# Power-law cooling of electrons after source turn-off

## Result and conventions

- $t=0$: source power ends. No bias is applied and the walls float.
- $T$: electron temperature in energy units (Boltzmann constant absorbed). $T_0=T(0)$.
- $n$: volume-averaged density of electrons, equal to that of positive ions. $n_0=n(0)$.
- Wall loss rate per electron: $\nu(T)=v_0\sqrt{T/T_0}$. Here $v_0$ is a rate, with unit 1/s.
- Energy taken from the electrons per electron–ion pair lost: $\kappa T$, with constant $\kappa>3/2$.
- Ionisation, attachment and energy loss to the gas are set to zero for $t>0$.

Then

$$T=\frac{T_0}{(1+ct)^2},\qquad n=\frac{n_0}{(1+ct)^{v_0/c}},\qquad c=\frac{v_0}{2}\left(\frac{2\kappa}{3}-1\right).$$

## The model discharge

Two cylindrical reactors run argon-diluted HBr: one with a small gap, one inductive with a large diameter. The model keeps Ar⁺ as its positive ion. It sets negative ions and all electron collisions with HBr and Ar to zero in the off-phase, as the conventions above require.

**Loss rate.** Let $L$ be the gap, $R$ the radius, $M$ the ion mass and $h$ the ratio of sheath-edge density to mean density. Take $h$ equal on all walls and constant in time. Ions leave the sheath edge at the Bohm speed $\sqrt{T/M}$. The wall area is $2\pi R^2+2\pi RL$ and the volume is $\pi R^2L$, so

$$\nu=G\sqrt{\frac{T}{M}},\qquad G=2h\left(\frac1L+\frac1R\right),\qquad v_0=G\sqrt{\frac{T_0}{M}}.$$

This has the required form $\nu\propto\sqrt T$.

**Energy per pair.** Take Maxwellian electrons, cold ions, and a collisionless sheath that follows $T$ without delay. Let $m$ be the electron mass, $e$ the elementary charge and $V_s$ the sheath voltage. At a floating wall the two fluxes are equal. Divided by the sheath-edge density, this reads

$$\sqrt{\frac{T}{2\pi m}}\;e^{-eV_s/T}=\sqrt{\frac{T}{M}}\quad\Rightarrow\quad \frac{eV_s}{T}=\frac12\ln\frac{M}{2\pi m}.$$

Three terms add up:

- An electron reaching the wall carries $2T$ on average: $T$ in the normal motion, weighted by flux, and $T/2$ in each of two transverse motions.
- The sheath transfers $eV_s$ from the electrons to the ion.
- The presheath is taken to transfer $T/2$, the ion energy at the Bohm speed.

Hence

$$\kappa=\frac52+\frac12\ln\frac{M}{2\pi m}.$$

For $M=$ 39.95 amu this gives $\kappa=$ 7.18, which exceeds $3/2$. Since $T$ has cancelled, $\kappa$ stays constant during cooling.

## Derivation A: differential balances

**Step 1. Particles.** Each electron is lost at rate $\nu$:

$$\frac{dn}{dt}=-\nu n.$$

**Step 2. Energy.** The electrons store $\tfrac32nT$ per volume. Pairs leave at $\nu n$ per volume and time, and each costs $\kappa T$:

$$\frac{d}{dt}\left(\frac32nT\right)=-\kappa T\,\nu n.$$

**Step 3. Remove the density.** Expand the left side and insert step 1:

$$\frac32n\frac{dT}{dt}-\frac32T\nu n=-\kappa T\nu n.$$

Divide by $\tfrac32n$:

$$\frac{dT}{dt}=-\left(\frac{2\kappa}{3}-1\right)\nu T.$$

The $-1$ comes from the departing particle. A loss of exactly $\tfrac32T$ per pair would leave the mean energy of the remaining electrons unchanged. The excess $\kappa-\tfrac32$ does the cooling.

**Step 4. Insert the loss law.** With $\theta=T/T_0$,

$$\frac{d\theta}{dt}=-\left(\frac{2\kappa}{3}-1\right)v_0\,\theta^{3/2}=-2c\,\theta^{3/2}.$$

**Step 5. Make it linear.** Put $y=\theta^{-1/2}$. Then

$$\frac{dy}{dt}=-\frac12\theta^{-3/2}\frac{d\theta}{dt}=c,\qquad y(0)=1.$$

So $y=1+ct$ and

$$T=\frac{T_0}{(1+ct)^2}.$$

**Step 6. Density.** Now $\nu=v_0\sqrt\theta=v_0/(1+ct)$. Step 1 becomes

$$\frac{d\ln n}{dt}=-\frac{v_0}{1+ct},\qquad \ln\frac{n}{n_0}=-\frac{v_0}{c}\ln(1+ct).$$

Exponentiation gives

$$n=\frac{n_0}{(1+ct)^{v_0/c}}.$$

## Derivation B: counting the pairs that leave

This route removes pairs one at a time, finds the temperature as a function of the number left, and then adds up the waiting times.

**Step 1. One removal.** Let $k$ pairs remain, with total electron energy $E_k=\tfrac32kT_k$. The next removal costs $\kappa T_k$. With $a=2\kappa/3$,

$$E_{k-1}=E_k-\kappa T_k=E_k\left(1-\frac ak\right).$$

The survivors share $E_{k-1}$ before the next removal.

**Step 2. Many removals.** Start with $N$ pairs at $T_N=T_0$ and stop at $j$ pairs, where $j+1>a$:

$$\frac{E_j}{E_N}=\prod_{k=j+1}^{N}\left(1-\frac ak\right)=\frac{\Gamma(N+1-a)\,\Gamma(j+1)}{\Gamma(N+1)\,\Gamma(j+1-a)}.$$

**Step 3. Large numbers.** Fix the surviving fraction $x=j/N$ with $0<x<1$ and let $N\to\infty$. For $k\ge2a$,

$$\left|\ln\left(1-\frac ak\right)+\frac ak\right|\le\frac{a^2}{k^2}.$$

There are at most $N$ terms, each with $k>xN$. The summed remainder is therefore at most $a^2/(x^2N)$, which tends to zero. The leading sum obeys

$$\ln\frac{N+1}{j+1}\le\sum_{k=j+1}^{N}\frac1k\le\ln\frac Nj,$$

and both bounds tend to $-\ln x$. Hence

$$\frac{E_j}{E_N}\to x^a,\qquad \frac{T_j}{T_0}=\frac{E_j}{E_N}\,\frac Nj\to x^{a-1}.$$

The path in the plane of temperature and density is now known, without any reference to time.

**Step 4. Clock.** With $k$ pairs present, removals occur at the total rate $k v_0\sqrt{T_k/T_0}$. Assign to each removal the reciprocal of this rate as its waiting time:

$$t=\sum_{k=j+1}^{N}\frac{1}{k\,v_0\sqrt{T_k/T_0}}.$$

The bounds of step 3 hold uniformly for surviving fractions between $x$ and 1. Put $y=k/N$, with spacing $1/N$. The sum tends to

$$t=\frac1{v_0}\int_x^1y^{-1-(a-1)/2}\,dy=\frac{2}{(a-1)v_0}\left[x^{-(a-1)/2}-1\right].$$

**Step 5. Invert.** Since $c=v_0(a-1)/2$,

$$x^{-(a-1)/2}=1+ct.$$

The density fraction is $n/n_0=x$, and $2/(a-1)=v_0/c$. Therefore

$$\frac n{n_0}=(1+ct)^{-v_0/c},\qquad \frac T{T_0}=x^{a-1}=(1+ct)^{-2}.$$

**Finite-number check.** Take $N=$ 400, stop at half, and use the model's $\kappa$.

| Quantity at $x=1/2$ | Finite product or sum | Limit |
|---|---|---|
| $T/T_0$ | 0.0709 | 0.0725 |
| $v_0t$ | 1.43 | 1.43 |

## Numbers for the two reactors

Both reactors start from an assumed $T_0=$ 3 eV and have an assumed edge ratio $h=$ 0.4. The off-time is 20 µs. All values below belong to this model.

| Quantity | Small gap | Inductive |
|---|---|---|
| Gap $L$ (cm) | 3 | 15 |
| Radius $R$ (cm) | 16 | 25 |
| $v_0$ (1/s) | 8.52 × 10⁴ | 2.30 × 10⁴ |
| $c$ (1/s) | 1.61 × 10⁵ | 4.35 × 10⁴ |
| $1/c$ (µs) | 6.20 | 23.0 |
| $T$ at end of off-time (eV) | 0.168 | 0.858 |
| $n/n_0$ at end of off-time | 0.467 | 0.719 |
| Wall flux relative to its start | 0.110 | 0.384 |
| Ion energy at wall, end of off-time (eV) | 0.870 | 4.44 |

The last two rows follow from the model:

- The wall flux is $hn\sqrt{T/M}$. Relative to its start it is $(1+ct)^{-1-v_0/c}$.
- An ion arrives with $T/2+eV_s=(\kappa-2)T$. At $t=0$ this is 15.5 eV in both reactors.

The small-gap reactor ends the off-time with colder electrons and a smaller surviving fraction.

## Consequences

**One path, two speeds.** Eliminate $t$:

$$\frac n{n_0}=\left(\frac T{T_0}\right)^{1/(2\kappa/3-1)}.$$

Geometry has dropped out. With equal $\kappa$ and $T_0$, both reactors pass through the same pairs $(T,n/n_0)$. In this model the exponent is 0.264. The inductive reactor needs 3.71 times the off-time of the small-gap reactor to reach the same point, the ratio of the two values of $G$.

**Time to reach a chosen temperature.** Inversion gives

$$t=\frac1c\left(\sqrt{\frac{T_0}{T}}-1\right).$$

At $t=1/c$ the temperature has fallen to $T_0/4$, and the density to $2^{-v_0/c}n_0$, which is 0.693 $n_0$ here.

**Fading memory of the start.** Insert $v_0=G\sqrt{T_0/M}$ and write $b=c/v_0$:

$$\frac1{\sqrt T}=\frac1{\sqrt{T_0}}+\frac{bG}{\sqrt M}\,t.$$

The first term on the right is positive, so for any initial temperature

$$T<\frac{M}{(bGt)^2}.$$

At the end of the off-time this ceiling is 0.288 eV in the small gap and 3.97 eV in the inductive reactor. A hotter start raises $T(t)$ towards the ceiling and not beyond it.

**Slower than exponential.** The initial slope is $dT/dt=-2cT_0$. An exponential with this slope is $T_0e^{-2ct}$. Since $1+ct<e^{ct}$ for $t>0$, the power law lies above it. In the small gap the exponential would give 4.72 meV at the end of the off-time, against 168 meV from the power law. The reason is in the loss law: colder electrons accompany slower ions to the wall, so the relative cooling rate $-(1/T)\,dT/dt$ falls in proportion to $\sqrt T$.

The power law is set against the exponential of equal initial slope in the plot of $T$ over the off-time, for the small-gap reactor with $T_0=$ 3 eV and $h=$ 0.4 held fixed. On the logarithmic temperature axis the exponential is a straight line, while the power law bends away above it and the gap between them keeps widening.

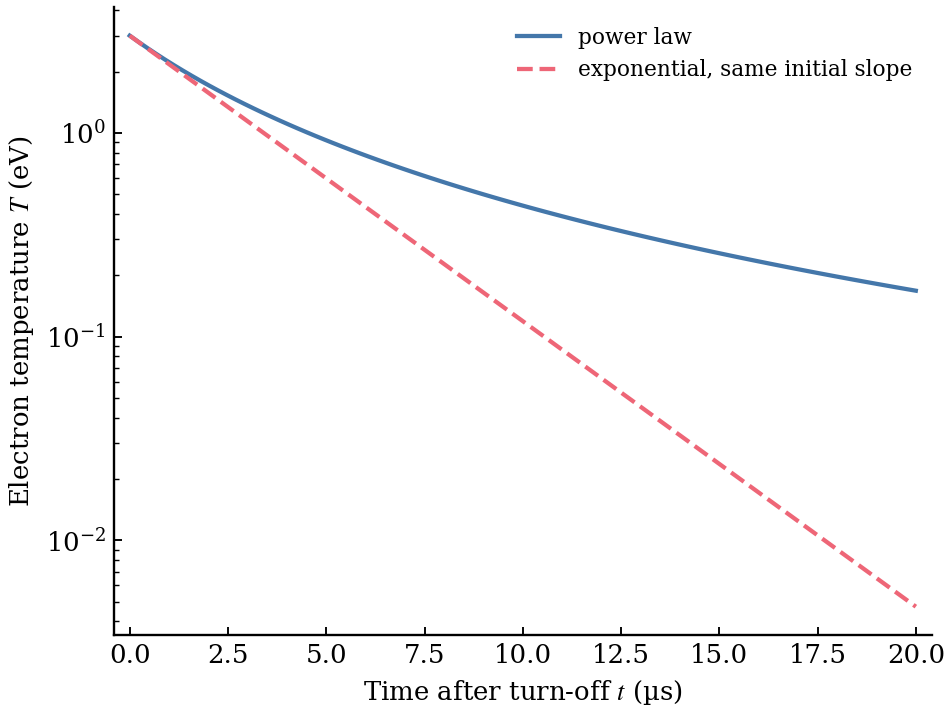

**Boundary case.** As $\kappa\to3/2$ from above, $c\to0$. Then $T\to T_0$ at fixed $t$, and

$$n=n_0(1+ct)^{-v_0/c}\to n_0e^{-v_0t}.$$

Each pair then removes the mean energy of one electron, so density decays without cooling.

## What each route assumes

**Shared premises**

- Stored electron energy is $\tfrac32T$ per electron.
- The loss rate per electron is $v_0\sqrt{T/T_0}$. In the reactor model this needs constant $h$ and the Bohm speed at the sheath edge.
- The energy cost is $\kappa T$ per pair, with constant $\kappa>3/2$.
- No electrons are created or attached in the volume, and no energy is exchanged with the gas or supplied by a source.

**Derivation A adds**

- $n$ and $T$ are differentiable functions of time in a fixed volume.
- The particle and energy balances hold at each instant.

**Derivation B adds**

- Pairs leave singly, and the remaining electrons share their energy before the next loss.
- Each waiting time equals the reciprocal of the current total loss rate; its scatter is left out.
- The initial number tends to infinity at a fixed, nonzero surviving fraction.

**Premises of the numerical model alone**

- Maxwellian electrons, cold Ar⁺ ions, floating walls, a collisionless sheath without delay, and a presheath cost of $T/2$ fix the value of $\kappa$.
- The cylinder dimensions, $h$, $T_0$ and the ion mass $M$ fix $v_0$.

The two power laws need none of these particular values. They need the shared premises and the additions of either route.